Pressure exponent of vacancies of arbitrary charge

A compound in contact with a gas X₂ can release X atoms and keep vacancies behind. These problems derive how the vacancy content depends on the gas pressure when each vacancy carries charge +q, and apply the result to oxygen vacancies in slightly reduced CeO₂.

Conventions
• v is the number of X vacancies per formula unit, and n is the number of electrons per formula unit. In CeO₂₋δ, v = δ.
• The vacancy charge +q is counted relative to the perfect crystal, with q = 0, 1, 2, …
• p is the partial pressure of X₂ divided by the standard pressure p° = 10⁵ Pa. The gas is ideal.
• Temperature T is constant whenever pressures are compared. Solid and gas are in equilibrium.
• Defects are dilute and do not interact. Holes and other charged native defects are left out of the model.
• ln is the natural logarithm, and k is Boltzmann's constant.

PROBLEM 1. From free energy to the law of mass action

An X atom leaves its site as half a gas molecule. The vacancy acquires charge +q and q electrons stay in the solid:

X on its site ⇌ V(+q) + q e⁻ + ½ X₂(gas)

Show that v nᵠ p^(1/2) = K, where K depends on temperature but not on p.

Solution

Let the crystal have z sites for X per formula unit. Distributing v vacancies over them gives, by Stirling's formula, the configurational free energy per formula unit

kT [v ln v + (z − v) ln(z − v) − z ln z].

Its derivative with respect to v is kT ln[v/(z − v)]. For v ≪ z this becomes kT ln v − kT ln z. The second term is constant at fixed T, so it can be absorbed in the vacancy's own free energy g_V. The free energy of adding one vacancy is then

μ_V = g_V + kT ln v.

Electrons that occupy a small fraction of equivalent sites obey the same counting:

μ_e = g_e + kT ln n.

A nondegenerate band gives this form too, because there n is proportional to exp(μ_e/kT). For the ideal gas, μ(X₂) = μ° + kT ln p.

One step of the reaction creates one vacancy, q electrons and half a molecule. At equilibrium its free energy change is zero:

g_V + q g_e + ½μ° + kT (ln v + q ln n + ½ ln p) = 0.

Write ΔG° = g_V + q g_e + ½μ°. Dividing by kT and taking the exponential gives

v nᵠ p^(1/2) = K, with K = exp(−ΔG°/kT).

The equilibrium is a minimum of the free energy. With fixed dopants, dn = q dv, so the derivative of the bracket with respect to v is 1/v + q²/n, which is positive. For q = 0 the electron term is absent.

PROBLEM 2. Vacancies and their own electrons

The vacancies of charge +q are the sole source of electrons, and no dopants are present. Find v(p), and list the pressure exponents for q = 0, 1 and 2.

Solution

Charge neutrality requires n = qv. Insert this into the law of mass action:

K = v (qv)ᵠ p^(1/2) = qᵠ v^(q+1) p^(1/2).

Solving for v gives the central result:

v = (K/qᵠ)^(1/(q+1)) p^(−1/(2(q+1))).

For q = 0 the factor nᵠ is absent, which corresponds to setting 0⁰ = 1. The three cases are

q = 0: v = K p^(−1/2)
q = 1: v = K^(1/2) p^(−1/4)
q = 2: v = (K/4)^(1/3) p^(−1/6)

The exponent is m = d ln v/d ln p = −1/(2(q+1)). Its numerator ½ comes from the half molecule. Its denominator q + 1 counts the particles left in the solid per reaction step: one vacancy and q electrons. For q ≥ 1, every new vacancy also raises n, and the larger n opposes the formation of further vacancies.

Two consequences matter in calculations.

First, qᵠ belongs in the absolute vacancy content. Omitting it for q = 2 makes v too large by the factor 4^(1/3) = 1.59. It cancels when two pressures are compared at the same temperature:

v₁/v₀ = (p₁/p₀)^(−1/(2(q+1))).

Second, lowering v by a factor f requires raising the pressure by f^(2(q+1)). This is f² for neutral, f⁴ for singly charged and f⁶ for doubly charged vacancies.

PROBLEM 3. A fixed background of dopants

The solid now also contains ionised dopants with a fixed net donor content D per formula unit. D is negative when acceptors prevail. Find the local exponent m for q ≥ 1, and its limits for strong doping.

Solution

Neutrality now reads n = qv + D. Since D is fixed, dn = q dv, and therefore

d ln n = (qv/n) d ln v.

The logarithm of the law of mass action gives

d ln v + q d ln n + ½ d ln p = 0.

Combining the two lines,

m = d ln v/d ln p = −1/[2(1 + q²v/n)].

Without dopants n = qv, and the result of Problem 2 returns.

Donor limit, D ≫ qv. The electron content is pinned at n = D, so v = K D^(−q) p^(−1/2). The exponent is −1/2 for every vacancy charge.

Acceptor limit, n ≪ qv. The vacancy content is pinned at v = |D|/q, so m tends to zero. The pressure then acts on the electrons:

n = (qK/|D|)^(1/q) p^(−1/(2q)).

Between the limits, a charged vacancy can imitate another charge. Take q = 2 and D = 2v. Then n = 4v and q²v/n = 1, so m = −1/4. This is the exponent of singly charged vacancies without dopants, although every vacancy here is doubly charged.

PROBLEM 4. Several charge states at once

Vacancies of charges j = 0, 1, 2 coexist without dopants, and at least one charged state is present. Their contents are v_j and their total is v. Find the exponents of v and n. Then show that a mixture of neutral and doubly charged vacancies can have the exponent −1/4.

Solution

Each charge state has its own equilibrium constant K_j:

v_j = K_j n^(−j) p^(−1/2), so d ln v_j = −j d ln n − ½ d ln p.

Define the mean charge A = Σ j v_j/v and the mean squared charge B = Σ j² v_j/v. Neutrality is n = Σ j v_j = Av. Differentiating it gives

n d ln n = −Bv d ln n − ½Av d ln p.

Replace n by Av on the left and solve:

d ln n/d ln p = −A/[2(A + B)].

Summing the changes of all v_j gives d ln v = −A d ln n − ½ d ln p, and hence

m = d ln v/d ln p = −½ [1 − A²/(A + B)].

For a single charge, A = q and B = q², so m = −1/(2(q+1)) as before.

Now let a fraction y of the vacancies be doubly charged and the rest neutral. Then A = 2y and B = 4y, which gives

m = −½ (1 − 2y/3) and d ln n/d ln p = −1/6.

At y = 3/4 the vacancy exponent is −1/4, although no singly charged vacancy is present.

A vacancy exponent measured at one pressure therefore does not determine the charge. The electron exponent separates the three cases found so far:

Case | exponent of v | exponent of n
Singly charged, undoped | −1/4 | −1/4
Neutral and doubly charged, y = 3/4 | −1/4 | −1/6
Doubly charged, donors D = 2v | −1/4 | −1/8

The last entry follows from Problem 3: d ln n/d ln p = (qv/n) m = ½ × (−1/4).

PROBLEM 5. Oxygen vacancies in slightly reduced CeO₂

A CeO₂ film is held at 1200 K in oxygen. As the calibration of the model, assume δ₀ = 10⁻³ at an oxygen partial pressure of 0.1 Pa. There are no dopants, and one vacancy charge dominates throughout.

(a) Find the vacancy concentration at the calibration point.
(b) For doubly charged vacancies, find K and ΔG°.
(c) Predict δ after the oxygen pressure is lowered to 10⁻⁴ Pa, for q = 0, 1 and 2.
(d) Find the oxygen pressure that brings δ down to 10⁻⁴.
(e) For q = 2, find how much O₂ a film 10 nm thick releases in step (c).

Solution

(a) The cubic cell of the fluorite structure holds four formula units. With the lattice constant a = 5.411 Å (compiled value, Stimac 2024; room temperature presumed), the density of formula units is

N = 4/a³ = 2.52 × 10²² cm⁻³.

The vacancy concentration is δ₀N = 2.52 × 10¹⁹ cm⁻³. It refers to the volume given by this lattice constant.

(b) For q = 2, Problem 2 gives K = 4δ₀³ p₀^(1/2), where p₀ is the calibration pressure divided by p°. The result is

K = 4.00 × 10⁻¹²
ΔG° = −kT ln K = 2.71 eV per vacancy.

This energy belongs to the assumed calibration and to the standard states v = 1, n = 1 and p = 1 of the dilute formulas.

(c) All three hypotheses start from the same calibration point, so the ratio formula is sufficient:

δ₁ = δ₀ (p₁/p₀)^(−1/(2(q+1))).

q = 0: δ₁ = 0.0316
q = 1: δ₁ = 0.00562
q = 2: δ₁ = 0.00316

The higher the charge, the smaller the loss of oxygen for the same drop in pressure.

(d) Inverting the ratio formula for the target δ_t gives

p_t = p₀ (δ₀/δ_t)^(2(q+1)).

q = 0: 10 Pa
q = 1: 1000 Pa
q = 2: 1.00 × 10⁵ Pa

The weak exponent that limits the loss in (c) makes reoxidation demanding in (d). The pressure required for doubly charged vacancies is 10000 times that for neutral ones. An anneal designed for neutral vacancies when they are doubly charged, or the reverse, therefore misses its pressure by this factor within the model.

The plot below shows the dilute-law δ against oxygen pressure for the three charges, at 1200 K without dopants and with δ₀ = 10⁻³ fixed at 0.1 Pa. The lines cross at the calibration point and fan out on both sides of it. The higher the charge, the flatter the line and the higher the pressure at which it reaches the target δ_t = 10⁻⁴.

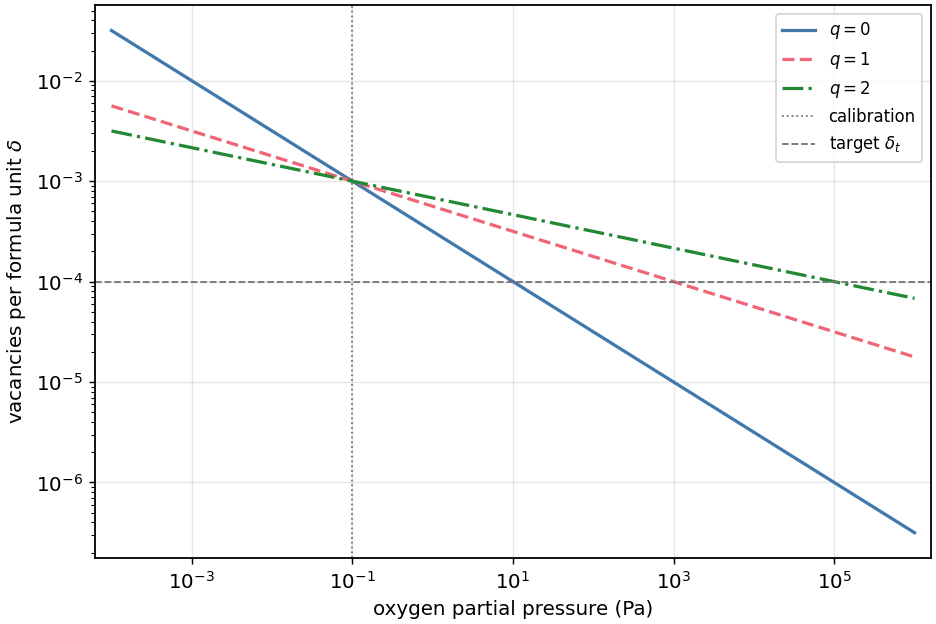

(e) Each O₂ molecule leaves two vacancies. For a uniform film of thickness t with the formula-unit density from (a), the number released per area is

(δ₁ − δ₀) N t/2 = 2.73 × 10¹³ cm⁻².

PROBLEM 6. Testing the dilute result for CeO₂

Keep q = 2 and the calibration of Problem 5, but count the sites in full. Assume that each electron occupies one Ce site and that a Ce site takes at most one electron. How do δ₁ and the exponent change? Which donor content would imitate singly charged vacancies at δ₀?

Solution

There are two oxygen sites and one Ce site per formula unit. Problem 1 gives the full site factors v/(2 − v) for vacancies and n/(1 − n) for electrons. With v = δ and n = 2δ, the law of mass action becomes

[δ/(2 − δ)] [2δ/(1 − 2δ)]² p^(1/2) = constant.

Taking the logarithmic derivative gives

m = −½ / [2/(2 − δ) + 2/(1 − 2δ)].

As δ tends to zero, the bracket tends to 3 and m tends to −1/6.

Solving the full law at 10⁻⁴ Pa, with its constant fixed at the calibration point, gives δ₁ = 0.003152. The dilute formula gave 0.003162, which is larger by 0.32 percent. The local exponent at the new composition is −0.1659, compared with −0.1667 in the dilute limit. Filling the sites makes further reduction harder, so the full law gives the smaller δ₁.

For the dopant question, return to the dilute law. Problem 3 requires D = 2δ₀, which is 0.00200 donors per formula unit or 5.05 × 10¹⁹ cm⁻³. At δ₀ the vacancy exponent would then be −1/4 with every vacancy doubly charged. In the dilute model, the electron exponent reveals the difference: it is −1/8 with these donors and −1/4 for singly charged vacancies without dopants.

For undoped CeO₂ with doubly charged vacancies and their electrons dominant, the dilute law is

δ = (K/4)^(1/3) p^(−1/6).